\section*{Subdivision potential and modified Gibbs--Duhem relation for small clusters}

\subsection*{1. The question and the premises}

A metal film and a collection of nanometre-sized metal clusters can contain the same number of atoms at the same temperature and pressure, yet differ in Gibbs energy if surface contributes to that energy. Describing the collection then takes one more variable, the number of separate clusters. The energy conjugate to this number is Hill's subdivision potential $\mathcal{E}$. This tutorial derives $\mathcal{E}$, the relation that replaces the Gibbs--Duhem equation, and their form for a spherical cluster.

The general derivation uses four premises.
\begin{enumerate}
\item One small system contains $N$ atoms of one element. It is in equilibrium with surroundings of temperature $T$ and pressure $p$.
\item Its Gibbs energy is a smooth function $G(T,p,N)$, with $N$ extended to real values. No assumption is made that $G$ is proportional to $N$.
\item The ensemble consists of $\eta$ identical systems that do not interact with one another, and $\eta$ is also treated as a real variable.
\item $S$, $V$ and $U$ are the mean entropy, volume and energy of one system. A subscript $t$ marks a total over the ensemble.
\end{enumerate}

The chemical potential $\mu$ is defined per atom, as the derivative of $G$ with respect to $N$. The differential of $G$ is therefore
\begin{equation}
dG=-S\,dT+V\,dp+\mu\,dN,\qquad
\mu=\left(\frac{\partial G}{\partial N}\right)_{T,p}.
\label{dG}
\end{equation}

\subsection*{2. From one system to the ensemble}

The energy of one system is $U=G+TS-pV$. Its differential is
\begin{equation}
dU=dG+T\,dS+S\,dT-p\,dV-V\,dp .
\end{equation}
Inserting (\ref{dG}) cancels the terms in $dT$ and $dp$:
\begin{equation}
dU=T\,dS-p\,dV+\mu\,dN .
\label{dU}
\end{equation}

Because the systems are identical and do not interact, the totals are
\begin{equation}
U_t=\eta U,\quad S_t=\eta S,\quad V_t=\eta V,\quad N_t=\eta N .
\label{totals}
\end{equation}
The product rule gives $dU_t=\eta\,dU+U\,d\eta$. It also gives $\eta\,dS=dS_t-S\,d\eta$, and the same form holds for $V$ and $N$. Multiplying (\ref{dU}) by $\eta$ and replacing the three differentials yields
\begin{equation}
dU_t=T\,dS_t-p\,dV_t+\mu\,dN_t+\mathcal{E}\,d\eta ,
\label{dUt}
\end{equation}
where the terms in $d\eta$ have been collected in
\begin{equation}
\mathcal{E}=U-TS+pV-\mu N=G-\mu N .
\label{Edef}
\end{equation}
This is the subdivision potential. It is an energy per system, whereas $\mu$ is an energy per atom.

At controlled temperature and pressure the convenient total is $G_t=U_t-TS_t+pV_t$. Taking its differential and using (\ref{dUt}) gives
\begin{equation}
dG_t=-S_t\,dT+V_t\,dp+\mu\,dN_t+\mathcal{E}\,d\eta .
\label{dGt}
\end{equation}
Hence
\begin{equation}
\mathcal{E}=\left(\frac{\partial G_t}{\partial\eta}\right)_{T,p,N_t}.
\label{Eder}
\end{equation}
The subdivision potential is the rate at which the total Gibbs energy changes when a fixed stock of atoms is divided into more systems.

A direct calculation confirms this. Since $G_t=\eta\,G(T,p,N_t/\eta)$, differentiation at fixed $N_t$ gives
\begin{equation}
\left(\frac{\partial G_t}{\partial\eta}\right)_{T,p,N_t}
=G+\eta\,\mu\left(-\frac{N_t}{\eta^2}\right)=G-\mu N .
\end{equation}

\subsection*{3. The modified Gibbs--Duhem relation}

The differential of $\mathcal{E}=G-\mu N$ is
\begin{equation}
d\mathcal{E}=dG-\mu\,dN-N\,d\mu .
\end{equation}
With (\ref{dG}), the two terms in $dN$ cancel, and the result is
\begin{equation}
d\mathcal{E}=-S\,dT+V\,dp-N\,d\mu .
\label{GD}
\end{equation}
This is the modified Gibbs--Duhem relation. All extensive quantities in it refer to one system.

The bulk relation follows when $G$ is proportional to $N$. Let $G=N\mu_0(T,p)$. Then $\mu=\mu_0$ and (\ref{Edef}) gives $\mathcal{E}=0$, so that
\begin{equation}
0=-S\,dT+V\,dp-N\,d\mu .
\end{equation}
The converse also holds. If $\mathcal{E}=0$ for every $N$, then $G=N(\partial G/\partial N)_{T,p}$, and therefore
\begin{equation}
\frac{\partial}{\partial N}\left(\frac{G}{N}\right)_{T,p}
=\frac{\mu}{N}-\frac{G}{N^2}=0 .
\end{equation}
Thus $G/N$ depends on $T$ and $p$ alone. A vanishing subdivision potential at every size is equivalent to a Gibbs energy proportional to the number of atoms.

At constant temperature and pressure, (\ref{GD}) reduces to
\begin{equation}
\left(\frac{\partial\mathcal{E}}{\partial N}\right)_{T,p}
=-N\left(\frac{\partial\mu}{\partial N}\right)_{T,p}.
\label{isoth}
\end{equation}
In the bulk case both sides vanish, and $T$ and $p$ determine $\mu$. When $\mu$ varies with $N$, the size must be specified as well.

\subsection*{4. Two chemical potentials}

The Gibbs energy per atom is a second quantity with the unit of a chemical potential. It is called the integral chemical potential here, and $\mu$ is called the differential one:
\begin{equation}
\hat{\mu}=\frac{G}{N},\qquad
\mu=\left(\frac{\partial G}{\partial N}\right)_{T,p}.
\end{equation}
Substituting $G=N\hat{\mu}$ in (\ref{Edef}) gives
\begin{equation}
\mathcal{E}=N(\hat{\mu}-\mu)
=-N^2\left(\frac{\partial\hat{\mu}}{\partial N}\right)_{T,p}.
\label{twomu}
\end{equation}
The second form follows from $\mu=\hat{\mu}+N(\partial\hat{\mu}/\partial N)_{T,p}$. The two chemical potentials coincide at a given size if and only if $\mathcal{E}$ vanishes there.

Equation (\ref{dGt}) shows which quantity belongs to which operation at constant $T$ and $p$.
\begin{itemize}
\item Atoms are added and the number of systems is fixed. Then $d\eta=0$ and $dG_t=\mu\,dN_t$.
\item The number of systems changes and the stock of atoms is fixed. Then $dN_t=0$ and $dG_t=\mathcal{E}\,d\eta$.
\item Complete systems of fixed size $N$ are added together with their atoms. Then $dN_t=N\,d\eta$ and $dG_t=(\mu N+\mathcal{E})\,d\eta=\hat{\mu}N\,d\eta$.
\end{itemize}
An exchange of single atoms is thus governed by $\mu$, and a count of whole clusters by $\hat{\mu}$.

\subsection*{5. Gibbs energy of a spherical cluster}

The general result is now applied to a model metal cluster with these additional premises. The cluster is a sphere of radius $r$, held at rest without free translation or rotation. Each atom occupies a constant volume $v$. The surface has a free energy $\gamma(T)$ per area that does not depend on size, pressure or the composition of the surrounding gas.

Let $f_0(T)$ be the Helmholtz energy per atom of the bulk metal. The Helmholtz energy of the cluster is $Nf_0+\gamma A$, where $A$ is its surface area. Adding $pV=pNv$ gives
\begin{equation}
G=N\mu_0(T,p)+\gamma A,\qquad \mu_0=f_0+pv .
\end{equation}
The radius follows from $4\pi r^3/3=Nv$, and the area is
\begin{equation}
A=4\pi r^2=4\pi\left(\frac{3Nv}{4\pi}\right)^{2/3}.
\end{equation}
The Gibbs energy therefore has the form
\begin{equation}
G=N\mu_0+aN^{2/3},\qquad
a=4\pi\gamma\left(\frac{3v}{4\pi}\right)^{2/3}.
\label{Gcl}
\end{equation}

Differentiation with respect to $N$ gives the differential chemical potential, and division by $N$ gives the integral one:
\begin{equation}
\mu=\mu_0+\frac{2}{3}\,aN^{-1/3},\qquad
\hat{\mu}=\mu_0+aN^{-1/3}.
\label{mucl}
\end{equation}
Their difference, multiplied by $N$, is the subdivision potential:
\begin{equation}
\mathcal{E}=\frac{1}{3}\,aN^{2/3}=\frac{\gamma A}{3}.
\label{Ecl}
\end{equation}
One third of the surface free energy appears because two thirds of it are already contained in $N(\mu-\mu_0)$.

The geometric identity $A/N=3v/r$ expresses the same results through the radius:
\begin{equation}
\hat{\mu}-\mu_0=\frac{3\gamma v}{r},\qquad
\mu-\mu_0=\frac{2\gamma v}{r},\qquad
\frac{\mathcal{E}}{N}=\frac{\gamma v}{r}.
\label{radius}
\end{equation}
If the cluster is fluid, the middle expression also follows from mechanics. The Young--Laplace law sets the inner pressure to $p+2\gamma/r$, and the constant atomic volume turns the excess pressure into the excess chemical potential $2\gamma v/r$.

\subsection*{6. Checking the relation on the cluster}

The size dependence of $\mathcal{E}$ can be recovered from (\ref{isoth}), given $\mu$ from (\ref{mucl}) and the limit of $\mathcal{E}$ as $N\to0$. Equation (\ref{mucl}) gives $(\partial\mu/\partial N)_{T,p}=-\frac{2}{9}aN^{-4/3}$. The model expression for $\mathcal{E}$ tends to zero as $N\to0$, so integration from zero yields
\begin{equation}
\mathcal{E}=\int_0^N\frac{2}{9}\,a\,x^{-1/3}\,dx
=\frac{1}{3}\,aN^{2/3}.
\end{equation}
This agrees with (\ref{Ecl}).

The temperature dependence tests the entropy term. Let $s_0=-(\partial\mu_0/\partial T)_p$ be the bulk entropy per atom and $a'=da/dT$. From (\ref{Gcl}), the entropy of the cluster is $S=Ns_0-a'N^{2/3}$. At constant $p$ and $N$, the right-hand side of (\ref{GD}), divided by $dT$, is
\begin{equation}
-S-N\left(\frac{\partial\mu}{\partial T}\right)_{p,N}
=-Ns_0+a'N^{2/3}+Ns_0-\frac{2}{3}a'N^{2/3}
=\frac{1}{3}a'N^{2/3}.
\end{equation}
This is the temperature derivative of (\ref{Ecl}).

For the pressure dependence, $V=Nv$ and $(\partial\mu/\partial p)_{T,N}=v$. The terms $V-Nv$ cancel, in agreement with an $\mathcal{E}$ that does not depend on $p$ in this model.

\subsection*{7. Consequences for phase equilibrium}

\paragraph{Vapour pressure.} Let the cluster exchange single atoms with a monatomic metal vapour. The vapour is a component of an ideal gas mixture at total pressure $p$ and has partial pressure $P$. Let $P_\infty$ be its partial pressure in equilibrium with the flat bulk metal at the same $T$ and $p$. The chemical potential of the vapour is then $\mu_0+k_BT\ln(P/P_\infty)$. Exchange at fixed $\eta$ requires this to equal $\mu$, so
\begin{equation}
\frac{P}{P_\infty}=\exp\left(\frac{\mu-\mu_0}{k_BT}\right)
=\exp\left(\frac{2\gamma v}{r\,k_BT}\right).
\label{Kelvin}
\end{equation}
Inserting $\hat{\mu}$ by mistake would multiply this pressure ratio by $\exp[\mathcal{E}/(Nk_BT)]$, as (\ref{twomu}) shows.

\paragraph{Formation barrier.} Let a large vapour reservoir have a fixed chemical potential $\mu_R>\mu_0$. Transferring $N$ atoms from it into one cluster changes the total Gibbs energy by
\begin{equation}
\Delta G(N)=G(N)-N\mu_R .
\end{equation}
This change is stationary where $\mu(N)=\mu_R$. Since $\mu$ decreases with $N$ for $\gamma>0$, the second derivative of $\Delta G$ is negative and the stationary point is a maximum. Its height is
\begin{equation}
\Delta G_{\max}=G-\mu N=\mathcal{E}=\frac{\gamma A}{3}.
\label{barrier}
\end{equation}
In this model, the barrier for forming the cluster from the vapour equals the subdivision potential at the critical size.

\paragraph{Coarsening.} For a fixed stock of $N_t$ atoms divided equally among $\eta$ clusters, (\ref{Gcl}) gives
\begin{equation}
G_t=N_t\mu_0+aN_t^{2/3}\eta^{1/3}.
\label{coarse}
\end{equation}
Its derivative with respect to $\eta$ is $\frac{1}{3}a(N_t/\eta)^{2/3}$, which is $\mathcal{E}$. For $\gamma>0$ the total Gibbs energy therefore falls when the same atoms are gathered into fewer equal clusters.

\subsection*{8. Numerical illustration: a metal cluster of 1000 atoms}

Consider the model cluster with $N$ = 1000 at 600 K. The atomic volume is assumed to be 0.012 nm$^3$, and the surface free energy is assumed to be 1.5 J/m$^2$ at this temperature. All values below are results for this model.

The volume relation gives a radius of 1.42 nm and an area of 25.3 nm$^2$. The surface free energy $\gamma A$ is 237 eV, and the coefficient $a$ in (\ref{Gcl}) is 2.37 eV. Equations (\ref{mucl}) and (\ref{Ecl}) then give the following energies.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Expression & Value \\
\hline
Differential excess, $\mu-\mu_0$ & $\frac{2}{3}aN^{-1/3}$ & 0.158 eV per atom \\
Integral excess, $\hat{\mu}-\mu_0$ & $aN^{-1/3}$ & 0.237 eV per atom \\
Subdivision potential, $\mathcal{E}$ & $\gamma A/3$ & 79.1 eV per cluster \\
\hline
\end{tabular}
\end{center}

The meaning of $\mu$ can be checked by adding one whole atom. The surface term $aN^{2/3}$ then rises by 0.15818 eV, compared with 0.15821 eV from the derivative.

The meaning of $\mathcal{E}$ can be checked with 1000 such clusters. If their atoms are redistributed equally over one more cluster, (\ref{coarse}) gives an increase in $G_t$ of 79.08 eV, compared with $\mathcal{E}$ = 79.10 eV. The finite step gives the smaller value because $\eta^{1/3}$ is a concave function of $\eta$.

For atom exchange with the vapour, (\ref{Kelvin}) gives $P/P_\infty$ = 21.3. Using $\hat{\mu}$ in place of $\mu$ would give 98.5, too large by a factor of 4.62. At the correct vapour pressure this cluster has the critical size, and by (\ref{barrier}) its formation barrier is 79.1 eV, or 1530 times $k_BT$.

Does the formation barrier equal the subdivision potential at other critical sizes too? The plot shows $\Delta G(N)$ for three fixed values of $\mu_R$, chosen to give critical sizes of 500, 1000 and 1500 atoms, together with $\mathcal{E}(N)$, all for an atomic volume of 0.012 nm$^3$ and a surface free energy of 1.5 J/m$^2$. The curve of $\mathcal{E}$ passes through the maximum of each $\Delta G$ curve, and the barrier rises with the critical size.

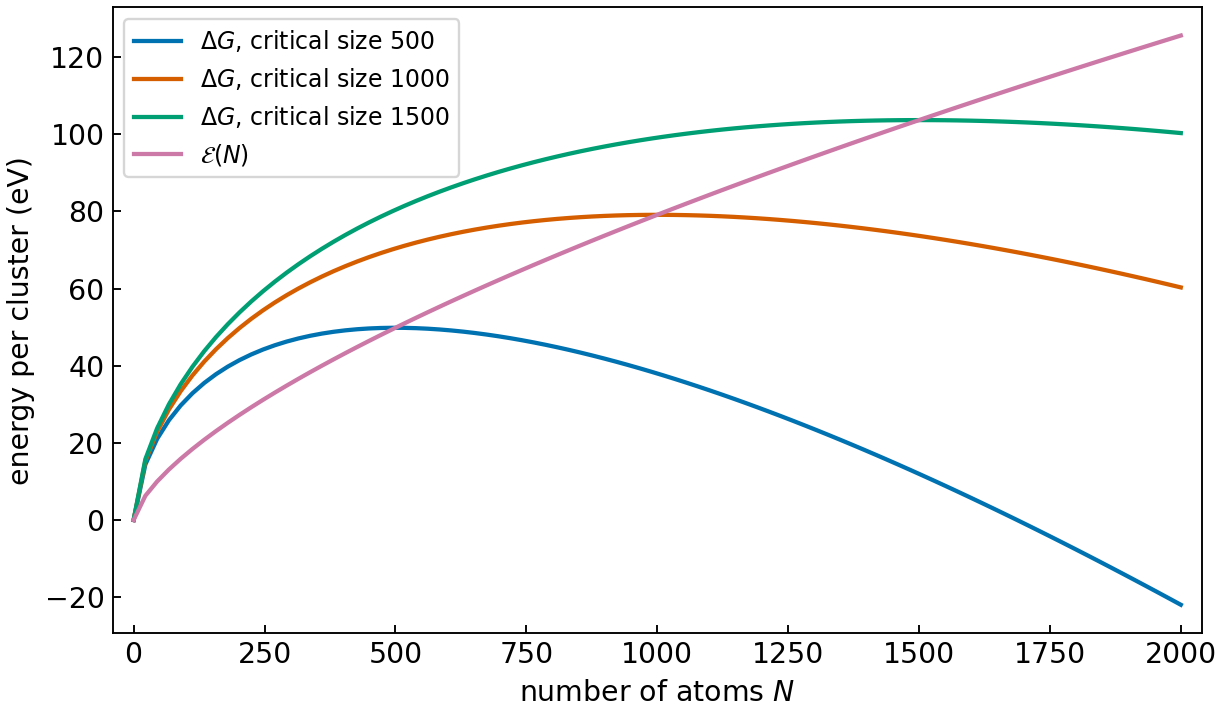

